# Variance of the local subband level beyond linear thickness-fluctuation theory

The lowest hard-wall level of a thin sheet depends on the inverse square of the thickness. A thickness fluctuation therefore produces a level fluctuation that is linear in the first order and nonlinear beyond it. This appendix derives the first correction to the variance of the level. With $E_1$ the level at the mean thickness $W$, and $s=\Delta/W$ the relative rms fluctuation, the result is

$$
\operatorname{Var}(E)=4E_1^2s^2\left[1+\frac{33}{2}s^2+O(s^4)\right],\qquad s\to0. \tag{1}
$$

## Premises and conventions

**Local level.** At a given point of the sheet plane the thickness is $w$. An electron with constant effective mass $m$ moves along the normal coordinate $z$ between impenetrable walls at $z=0$ and $z=w$. The potential between the walls is zero. The local level $E$ is the lowest eigenvalue of this one-dimensional problem at fixed $w$. In-plane kinetic energy is not part of $E$.

**Thickness distribution.** Write

$$
w=W(1+x), \tag{2}
$$

where $x$ is dimensionless. Its probability density is a Gaussian with symmetric cut-offs,

$$
p(x)=\frac{1}{N}\,e^{-x^2/(2s^2)}\quad(|x|\le r),\qquad p(x)=0\quad(|x|>r), \tag{3}
$$

$$
N=\int_{-r}^{r}e^{-x^2/(2s^2)}\,dx .
$$

The cut-off $r$ is a fixed number with $0<r<1$, and it does not change as $s\to0$. The length $\Delta=sW$ is the rms fluctuation of the Gaussian before the cut. Angle brackets denote averages with $p$, and $\operatorname{Var}(f)=\langle f^2\rangle-\langle f\rangle^2$.

**Order symbol.** $O(s^n)$ denotes a quantity whose magnitude is at most $Cs^n$ for all sufficiently small $s$, where $C$ may depend on $r$ but not on $s$.

The cut-off is needed for the variance to exist. Without it, the density near $x=-1$ would be bounded below by some $c>0$. With $u=1+x$, the average of $(1+x)^{-2}$ would then contain at least

$$
c\int_{\epsilon}^{\delta}\frac{du}{u^2}=c\left(\frac1\epsilon-\frac1\delta\right),
$$

which grows without limit as $\epsilon\to0$ at fixed $\delta>0$. Already the mean level would be infinite. With the cut-off, $1+x\ge1-r>0$, so the level is bounded and all its moments are finite.

## The local level as a function of thickness

Between the walls the Schrödinger equation is

$$
-\frac{\hbar^2}{2m}\psi''(z)=E\psi(z),\qquad \psi(0)=\psi(w)=0.
$$

Multiplication by $\psi^*$ and integration by parts, with vanishing boundary terms, give

$$
\frac{\hbar^2}{2m}\int_0^w|\psi'|^2dz=E\int_0^w|\psi|^2dz .
$$

Hence $E\ge0$. The value $E=0$ would require a constant $\psi$, which the boundary conditions force to vanish. So $E>0$, and one may set $E=\hbar^2k^2/(2m)$ with $k>0$. The condition at $z=0$ selects $\psi\propto\sin kz$. The condition at $z=w$ gives $kw=n\pi$ with $n=1,2,\dots$. The lowest level has $n=1$:

$$
E(w)=\frac{\pi^2\hbar^2}{2mw^2}. \tag{4}
$$

Insert (2) and define $E_1$ as the value at $w=W$:

$$
E=E_1f(x),\qquad f(x)=(1+x)^{-2},\qquad E_1=\frac{\pi^2\hbar^2}{2mW^2}. \tag{5}
$$

Since $E_1$ is a constant, $\operatorname{Var}(E)=E_1^2\operatorname{Var}(f)$. The remaining task is the variance of $f$.

The linear theory replaces $f$ by its tangent at $x=0$, namely $1-2x$. Its variance is $4\langle x^2\rangle$, because $\langle x\rangle=0$ by symmetry. The next section shows that $\langle x^2\rangle$ equals $s^2$ up to an exponentially small term, so the linear result is $4E_1^2s^2$.

## Moments of the cut Gaussian

Let $M_j=\langle x^j\rangle$. The density is even, so all odd moments vanish. For an even moment with $n\ge1$, use

$$
x\,e^{-x^2/(2s^2)}=-s^2\frac{d}{dx}e^{-x^2/(2s^2)}
$$

and integrate by parts:

$$
M_{2n}=(2n-1)s^2M_{2n-2}-b_n,\qquad
b_n=\frac{2s^2r^{2n-1}}{N}e^{-r^2/(2s^2)}. \tag{6}
$$

The term $b_n$ comes from the two cut-offs. To bound it, take $s\le r$. The interval $|x|\le s$ then lies inside the integration range, and the integrand there is at least $e^{-1/2}$. Therefore $N\ge2s\,e^{-1/2}$ and

$$
0<b_n\le s\,r^{2n-1}e^{1/2}e^{-r^2/(2s^2)}. \tag{7}
$$

For any power $q>0$, put $t=r^2/(2s^2)$. Then $s^{-q}e^{-r^2/(2s^2)}$ is proportional to $t^{q/2}e^{-t}$, which tends to zero as $t\to\infty$. Thus $b_n$ is smaller than every power of $s$ in the limit $s\to0$.

Start from $M_0=1$ and apply (6) repeatedly. Up to terms smaller than every power of $s$,

$$
M_2=s^2,\qquad M_4=3s^4,\qquad M_6=15s^6. \tag{8}
$$

Because every $b_n$ is positive, (6) also gives $M_{2n}\le(2n-1)!!\,s^{2n}$. Hence $M_{2n}=O(s^{2n})$, which controls the remainders below.

## Expansion of the two averages

The variance needs $\langle f\rangle$ and $\langle f^2\rangle$, with $f^2=(1+x)^{-4}$. Repeated differentiation gives

$$
\frac{1}{n!}\frac{d^n}{dx^n}(1+x)^{-2}=(-1)^n(n+1)(1+x)^{-2-n},
$$

$$
\frac{1}{n!}\frac{d^n}{dx^n}(1+x)^{-4}=(-1)^n\frac{(n+1)(n+2)(n+3)}{6}(1+x)^{-4-n}.
$$

Taylor's theorem with the Lagrange remainder therefore yields, for $|x|\le r$,

$$
(1+x)^{-2}=1-2x+3x^2-4x^3+5x^4-6x^5+\rho_2(x), \tag{9}
$$

$$
(1+x)^{-4}=1-4x+10x^2-20x^3+35x^4-56x^5+\rho_4(x). \tag{10}
$$

The intermediate point in each remainder lies between 0 and $x$, so its distance from $-1$ is at least $1-r$. Consequently

$$
|\rho_2|\le\frac{7x^6}{(1-r)^8},\qquad
|\rho_4|\le\frac{84x^6}{(1-r)^{10}}.
$$

The averages of both bounds are proportional to $M_6$ and hence are $O(s^6)$. No convergence of an infinite series of moments is used.

Average (9) and (10) term by term. Odd powers vanish, and (8) supplies the even moments:

$$
\langle f\rangle=1+3s^2+15s^4+O(s^6), \tag{11}
$$

$$
\langle f^2\rangle=1+10s^2+105s^4+O(s^6). \tag{12}
$$

Squaring (11) gives

$$
\langle f\rangle^2=1+6s^2+(9+30)s^4+O(s^6)=1+6s^2+39s^4+O(s^6). \tag{13}
$$

Subtract (13) from (12):

$$
\operatorname{Var}(f)=(10-6)s^2+(105-39)s^4+O(s^6)=4s^2+66s^4+O(s^6). \tag{14}
$$

Factoring out $4s^2$ and multiplying by $E_1^2$ gives (1), because $66/4=33/2$.

## Lower bound on the variance and the next order

A split into odd and even parts shows that the level variance exceeds $4E_1^2\langle x^2\rangle$ for every $s>0$, and gives a second derivation of the coefficient in (1). Define

$$
f_{\rm o}(x)=\frac{f(x)-f(-x)}2=-\frac{2x}{(1-x^2)^2},
$$

$$
f_{\rm e}(x)=\frac{f(x)+f(-x)}2=\frac{1+x^2}{(1-x^2)^2}. \tag{15}
$$

Both expressions follow on writing $f(x)$ and $f(-x)$ over the common denominator $(1-x^2)^2$. The product $f_{\rm o}f_{\rm e}$ is odd, and so is $f_{\rm o}$. Their averages over the even density vanish, so the two parts are uncorrelated and

$$
\operatorname{Var}(f)=\langle f_{\rm o}^2\rangle+\operatorname{Var}(f_{\rm e}). \tag{16}
$$

For $0<|x|\le r$ one has $(1-x^2)^{-4}>1$. Since a variance is never negative,

$$
\operatorname{Var}(f)\ge\left\langle\frac{4x^2}{(1-x^2)^4}\right\rangle>4\langle x^2\rangle. \tag{17}
$$

The right-hand side is the variance of the tangent $1-2x$. The linear theory, evaluated with the actual variance of $x$, thus underestimates the level variance for every $s>0$ under the stated premises. This conclusion does not rely on small $s$.

The small-$s$ expansion of (16) uses

$$
f_{\rm o}^2=4x^2+16x^4+40x^6+O(x^8),
$$

$$
f_{\rm e}=1+3x^2+5x^4+O(x^6).
$$

Both functions are smooth on $|x|\le r$, so their Taylor remainders are bounded there by constants times the indicated powers. For the odd part, (8) gives

$$
\langle f_{\rm o}^2\rangle=4s^2+48s^4+600s^6+O(s^8). \tag{18}
$$

The constant 1 in $f_{\rm e}$ does not affect its variance. The rest gives

$$
\begin{aligned}
\operatorname{Var}(f_{\rm e})
&=9(M_4-M_2^2)+30(M_6-M_2M_4)+O(s^8)\\
&=18s^4+360s^6+O(s^8). 
\end{aligned}\tag{19}
$$

The sum of (18) and (19) is

$$
\operatorname{Var}(E)=4E_1^2s^2\left[1+\frac{33}{2}s^2+240s^4+O(s^6)\right]. \tag{20}
$$

It reproduces (1) and supplies the next coefficient. It also identifies the origin of the number $33/2$. The covariance between the linear and cubic terms of $f$ contributes $48/4=12$, and the variance of the quadratic term contributes $18/4=9/2$. A quadratic approximation to $f$ would retain the second contribution and lose the first. A consistent variance to order $s^4$ therefore requires the cubic term of the level.

## Rms level and choice of normalization

The rms level fluctuation is $\sigma_E=\sqrt{\operatorname{Var}(E)}$. With $\sqrt{1+u}=1+u/2+O(u^2)$, (1) becomes

$$
\sigma_E=2E_1s\left[1+\frac{33}{4}s^2+O(s^4)\right]. \tag{21}
$$

The relative correction of the rms value is half that of the variance at this order.

The reference energy in these formulas is the level at the mean thickness. It differs from the mean level, which by (11) is

$$
\langle E\rangle=E_1\left[1+3s^2+O(s^4)\right].
$$

If the variance is divided by the square of the mean level, the correction changes accordingly:

$$
\frac{\operatorname{Var}(E)}{\langle E\rangle^2}
=4s^2\left[1+\left(\frac{33}{2}-6\right)s^2+O(s^4)\right]
=4s^2\left[1+\frac{21}{2}s^2+O(s^4)\right]. \tag{22}
$$

The coefficient $33/2$ belongs to normalization by $E_1^2$, and $21/2$ belongs to normalization by $\langle E\rangle^2$.

## Numerical illustration: an InGaAs sheet model

Consider a model of an InGaAs sheet with mean thickness 4 nm and rms fluctuation 0.3 nm. The effective mass is assumed to be 0.05 free-electron masses, and the cut-off is assumed to be $r=$ 0.5. The local thickness then lies between 2.0 nm and 6.0 nm. The energies below are results of this model.

The relative fluctuation is $s=\Delta/W=$ 0.0750. Equation (5) gives $E_1=$ 470 meV. The linear theory gives an rms level fluctuation $2E_1s=$ 70.5 meV.

The first correction in the bracket of (20) is $33s^2/2=$ 0.0928, and the second is $240s^4=$ 0.00759. For comparison, the averages of $f$ and of its squared deviation from the mean were integrated numerically with the density (3), without expanding $f$. The rms values are as follows.

| Evaluation | $\sigma_E$ (meV) | $\operatorname{Var}(E)/(4E_1^2s^2)$ |
|---|---:|---:|
| Linear theory | 70.51 | 1 |
| Bracket of (20) through $s^2$ | 73.70 | 1.0928 |
| Bracket of (20) through $s^4$ | 73.96 | 1.1004 |
| Numerical integration with (3) | 73.98 | 1.1011 |

The numerically integrated variance exceeds the linear value by 10.1 percent, and the rms fluctuation exceeds it by 4.93 percent. The variance with the first correction alone lies 0.75 percent below the integrated value. With both corrections the difference falls to 0.065 percent.

How closely do the truncated expansions follow the integrated variance as the thickness fluctuation grows? The plot shows the variance divided by its linear value $4E_1^2s^2$ against $\Delta$, with the mean thickness fixed at $W=$ 4 nm and the cut-off at $r=$ 0.5. The curve through $s^2$ falls increasingly below the integrated result, while the curve through $s^4$ stays much closer to it over the plotted range.

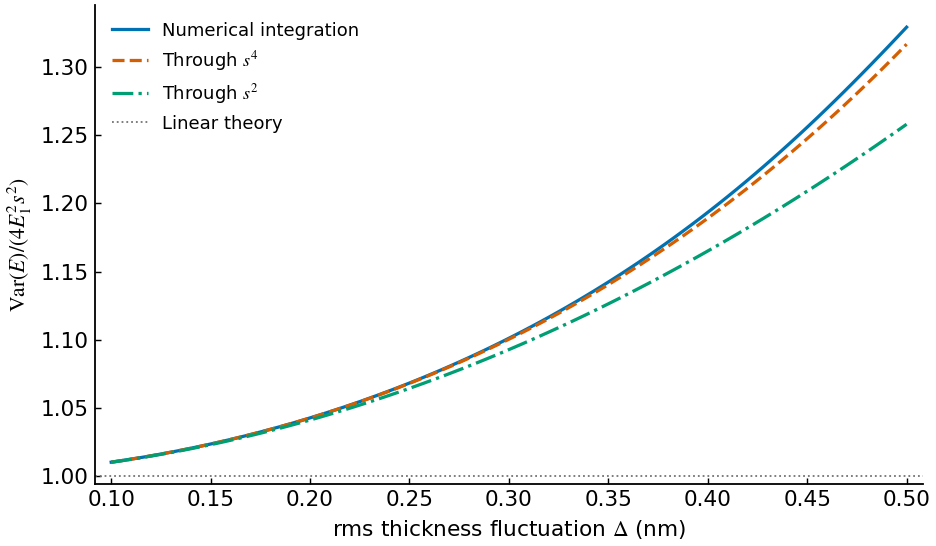

